## Appendix: Amplitudon and phason branches of a modulated two-dimensional channel

### Problem

A model two-dimensional channel crystal has one active displacement $u_n$, with mass $M$, in each cell at $x_n=nd$. Its soft branch has minima at $\pm q_i$, where $q_i d/2\pi$ is irrational. With $k$ measured from either minimum, along the modulation direction, the branch above the transition temperature $T_i$ obeys

$$\omega^2=a(T-T_i)+Dk^2 .$$

Below $T_i$ the static modulation is $u_n=U\cos(q_i x_n+\varphi)$. The effective potential per cell contains the quartic term $\beta U^4/4$ and is truncated at fourth order.

All parameters in this table are assumed values of the model. The coefficients $a$, $D$, $\beta$ and $\gamma$ do not depend on temperature.

| Quantity | Assumed value |
|---|---|
| Transition temperature $T_i$ | 200 K |
| Softening coefficient $a$ | 1.2 × 10²⁴ s⁻² K⁻¹ |
| Dispersion coefficient $D$ | 9 × 10⁶ m² s⁻² |
| Active mass $M$ | 50 amu |
| Cell length $d$ | 0.35 nm |
| Quartic coefficient $\beta$ | 25 eV Å⁻⁴ |
| Umklapp coefficient $\gamma$, used in part (c) | 0.25 eV Å⁻⁴ |

The temperature is $T=$ 120 K, and the wave number of interest is $k=$ 0.5 nm⁻¹.

(a) Find the static amplitude $U_0$.

(b) Derive the two branches below $T_i$ and evaluate their phonon energies at zero wave number and at $k$.

(c) Strain now moves the soft minimum to $q_c=G/4$, where $G=2\pi/d$, and leaves the tabulated parameters unchanged. The potential per cell gains the umklapp term $-\gamma U^4\cos4\varphi$. Find the phason gap and the new branch energies.

### Solution

**Coordinates.** Let $Q(x,t)$ be a complex envelope that varies slowly from cell to cell, and write

$$u_n=\frac{1}{\sqrt M}\left[Q\,e^{iq_i x_n}+Q^*e^{-iq_i x_n}\right],\qquad Q=\frac{r\,e^{i\varphi}}{\sqrt2}.$$

Then $r^2=MU^2/2$. The kinetic energy, averaged over many cells, is $|\dot Q|^2$ per cell. The potential per cell is

$$V=a(T-T_i)|Q|^2+D|\partial_xQ|^2+b|Q|^4,\qquad b=\frac{4\beta}{M^2}.$$

A term of order $p$ in the displacements can also produce $Q^p e^{ipq_i x_n}$. Its phase factor, averaged over $N$ cells, has a magnitude of at most $1/(N|\sin(pq_id/2)|)$. For irrational $q_id/2\pi$ the sine is nonzero, so the average vanishes as $N\to\infty$. The potential therefore depends on $|Q|$ and not on a uniform phase.

**(a) Static amplitude.** Define $s=a(T_i-T)$, which is positive below $T_i$. For uniform $Q$ the potential is $-sr^2/2+br^4/4$, with its minimum at

$$r_0^2=\frac{s}{b},\qquad U_0=\sqrt{\frac{2r_0^2}{M}}=\sqrt{\frac{Ms}{2\beta}} .$$

The data give $s=$ 9.60 × 10²⁵ s⁻² and $U_0=$ 0.0997 Å.

**(b) Recombination of the soft modes.** The equation of motion is

$$\ddot Q=sQ+D\,\partial_x^2Q-2b|Q|^2Q .$$

Choose the phase origin so that the static value is $Q_0=r_0/\sqrt2$. For $Q=Q_0+\delta Q$, the terms linear in $\delta Q$ are

$$\delta\ddot Q=(s-2br_0^2)\,\delta Q-br_0^2\,\delta Q^*+D\,\partial_x^2\delta Q .$$

Since $br_0^2=s$, both local coefficients equal $-s$. Let $Q_+(k)$ and $Q_-(k)$ be the coefficients of $e^{ikx}$ in $\delta Q$ and $\delta Q^*$. They belong to the crystal wave numbers $q_i+k$ and $-q_i+k$. With time dependence $e^{-i\omega t}$,

$$\omega^2\begin{pmatrix}Q_+\\Q_-\end{pmatrix}=\begin{pmatrix}Dk^2+s&s\\s&Dk^2+s\end{pmatrix}\begin{pmatrix}Q_+\\Q_-\end{pmatrix}.$$

The sum and difference of the two rows decouple the equations:

$$A=\frac{Q_++Q_-}{\sqrt2},\qquad \omega_A^2=2a(T_i-T)+Dk^2,$$

$$P=\frac{Q_+-Q_-}{i\sqrt2},\qquad \omega_\varphi^2=Dk^2 .$$

In real space $\delta Q=(A+iP)/\sqrt2$. The field $A$ changes the modulation amplitude, and to first order $P=r_0\,\delta\varphi$ changes its phase. These are the amplitudon and the phason.

At $k=0$ the amplitudon has $\omega_A=\sqrt{2s}=$ 1.39 × 10¹³ rad s⁻¹, hence $\hbar\omega_A=$ 9.12 meV. The phason energy is zero there.

At the stated wave number $kd=$ 0.175, and $Dk^2=$ 2.25 × 10²⁴ s⁻². The energies are

- amplitudon: $\hbar\sqrt{2s+Dk^2}=$ 9.17 meV;
- phason: $\hbar\sqrt D\,k=$ 0.987 meV.

**(c) Umklapp gap.** Let $p\ge3$ be the smallest positive integer for which $pq_c$ is a reciprocal-lattice vector. The phase factor $e^{ipq_cx_n}$ is then 1 in every cell, and the potential may contain

$$V_p=-w\,r^p\cos p\varphi,\qquad w>0 .$$

Take a minimum at $\varphi=0$ and $r=r_0$, where $r_0$ now includes the effect of $V_p$. The radial force vanishes when

$$-s+br_0^2-pw\,r_0^{p-2}=0 .$$

In the Cartesian coordinates $X=r\cos\varphi$ and $Y=r\sin\varphi$, the umklapp term is $-w\,\mathrm{Re}(X+iY)^p$. The curvature along $Y$ is the squared phason frequency at $k=0$:

$$\omega_\varphi^2(0)=-s+br_0^2+p(p-1)w\,r_0^{p-2}=p^2w\,r_0^{p-2}.$$

The last step uses the force condition. The curvature along $X$ follows in the same way:

$$\omega_A^2(0)=-s+3br_0^2-p(p-1)w\,r_0^{p-2}=2s-p(p-4)w\,r_0^{p-2}.$$

The mixed curvature vanishes at $Y=0$, so $A$ and $P$ remain the normal coordinates. The gradient term adds $Dk^2$ to each squared frequency.

For $q_c=G/4$ the order is $p=4$, and $w=4\gamma/M^2$. The fourth-order potential is bounded below because $\beta>4\gamma$. The force condition gives

$$r_0^2=\frac{s}{b-4w},\qquad U_c=\sqrt{\frac{Ms}{2(\beta-4\gamma)}}=\text{ }$$

0.102 Å. The phason gap is

$$\omega_\varphi^2(0)=16w\,r_0^2=\frac{32\gamma U_c^2}{M}=\frac{16\gamma}{\beta-4\gamma}\,a(T_i-T).$$

The unit eV Å⁻² amu⁻¹ of the middle expression is an inverse time squared. Its value is 1.60 × 10²⁵ s⁻², so the gap is $\hbar\omega_\varphi(0)=$ 2.63 meV. At the stated $k$ the phason energy becomes 2.81 meV.

For $p=4$ the correction to $\omega_A^2(0)$ vanishes. The amplitudon energies therefore keep their values from part (b), although the static amplitude has grown.

### Results

| Branch | Energy at $k=0$ (meV) | Energy at stated $k$ (meV) |
|---|---|---|
| Amplitudon, incommensurate | 9.12 | 9.17 |
| Phason, incommensurate | 0 | 0.987 |
| Amplitudon, $q_c=G/4$ | 9.12 | 9.17 |
| Phason, $q_c=G/4$ | 2.63 | 2.81 |

In the commensurate model the ratio $\omega_\varphi^2(0)/\omega_A^2(0)=8\gamma/(\beta-4\gamma)$ equals 0.0833 and does not depend on temperature. Both gaps close as $\sqrt{T_i-T}$ when $T$ approaches $T_i$ from below.

The plot below shows the branch energies at $k=0$ as functions of temperature up to $T_i$, with $a=$ 1.2 × 10²⁴ s⁻² K⁻¹, $\beta=$ 25 eV Å⁻⁴ and $\gamma=$ 0.25 eV Å⁻⁴ held fixed. The amplitudon energy and the umklapp gap of the phason fall together to zero at $T_i$, while the incommensurate phason stays at zero energy throughout.

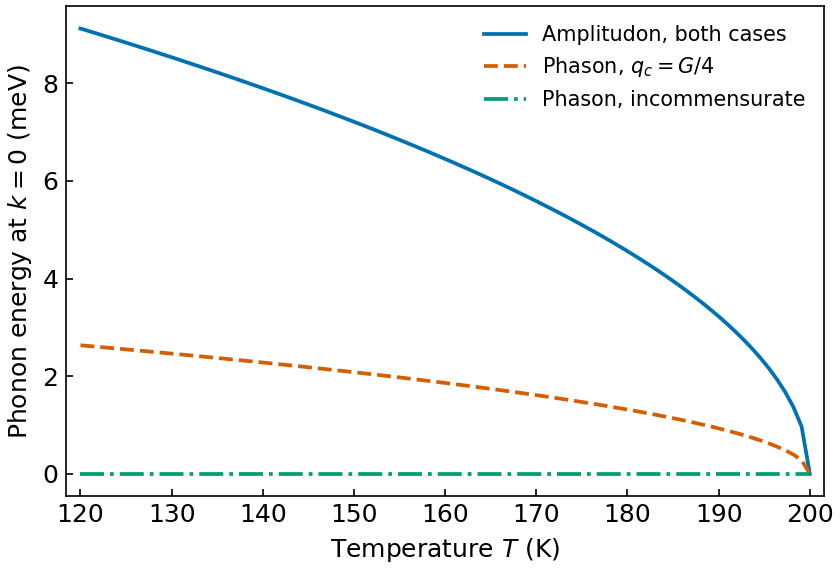

These results hold for undamped small oscillations about the static minimum, with a slowly varying envelope and no coupling to other branches.